Two angular momenta $j_1=5$ and $j_2$ are coupled to their largest total, $J=j_1+j_2$, with projection $M$. The projections $m_1$ and $m_2$ then scatter with probabilities given by squared Clebsch-Gordan coefficients. Panel (c) shows the resulting standard deviation of $m_1$, in units of $\hbar$. The curves are continuous in $M/J$; actual states occupy only the allowed values of $M$.

Use panel (c), without Clebsch-Gordan tables or a variance formula.

1. Let $V$ be the square of a curve's height at $M/J=0$. Use the lowest and highest curves to construct a law for $1/V$ as a function of $1/j_2$, trying the simplest form first. Test it on the two curves between them.
2. Find how the variance along one curve depends on $M/J$.
3. Erbium's lowest level, in pure LS coupling, has $L=5$, $S=1$, $J=6$. Predict the standard deviation of its orbital projection $m_L$ for $M=4$.

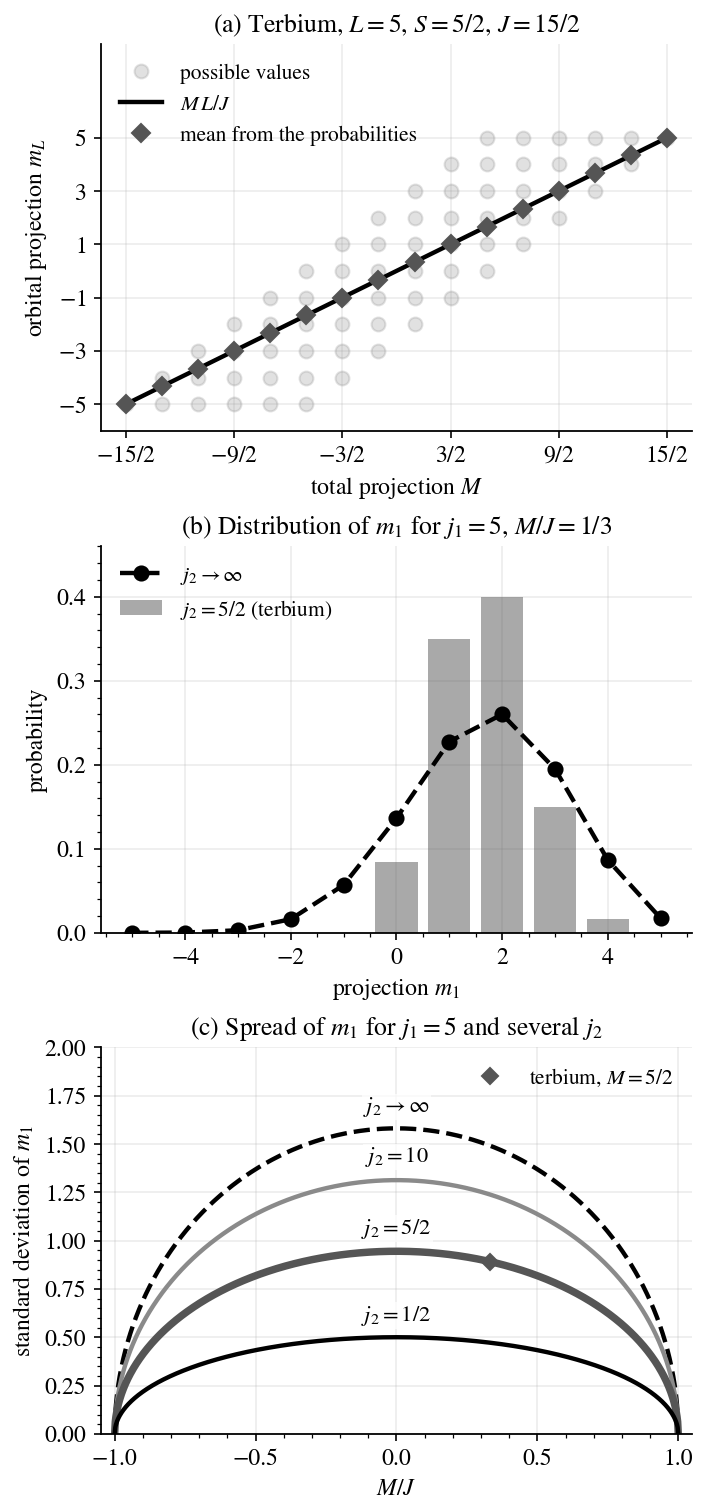

**Solution**

**1.** The lowest curve peaks at 0.50, so $1/V=4.0$ at $1/j_2=2$. The dashed curve peaks at about 1.58, so $1/V\approx0.40$ at $1/j_2=0$. The straight line through these points is

$$\frac1V=0.40+\frac{1.8}{j_2}.$$

For $j_2=5/2$ and $10$ it predicts $V=0.89$ and $1.72$. Take the square roots and compare them with the two middle summits: both agree within reading accuracy.

The line has two regimes. For large $j_2$, $V$ saturates at a value set by $j_1$. For small $j_2$, the partner sets the limit: since $m_1+m_2=M$ is fixed, $m_1$ and $m_2$ must have equal spreads. A spin one-half cannot have a standard deviation above $1/2$, so neither can the much larger $j_1$ coupled to it.

**2.** At $M/J=0.5$ the dashed curve stands at about 1.37. Its variance relative to the summit is $(1.37/1.58)^2\approx0.75=1-0.5^2$. This suggests the factor $1-(M/J)^2$, which also gives the zeros at both ends. The terbium diamond provides a separate test at $M/J=1/3$: its squared height should be $8/9$ of that at its own curve's summit, and it is.

**3.** Erbium has the same $j_1=5$, now with $j_2=1$. Hence $1/V=2.2$, and with $M/J=2/3$,

$$\mathrm{Var}(m_L)=\frac{1}{2.2}\left(1-\frac49\right)\approx0.253,\qquad \sigma\approx0.50.$$

An exact count confirms this. The probabilities are proportional to $\binom{10}{5+m_L}\binom{2}{1+m_S}$, where $m_S=4-m_L$ is the spin projection. For $m_L=3,4,5$ the weights are $45,20,1$, with sum 66. Therefore

$$\langle m_L\rangle=\frac{220}{66},\qquad \langle m_L^2\rangle=\frac{750}{66},$$

and the variance is $11.364-11.111=0.253$.

The transfer from terbium to erbium works because both levels have $J=L+S$; a level with smaller $J$ would need its own coefficients.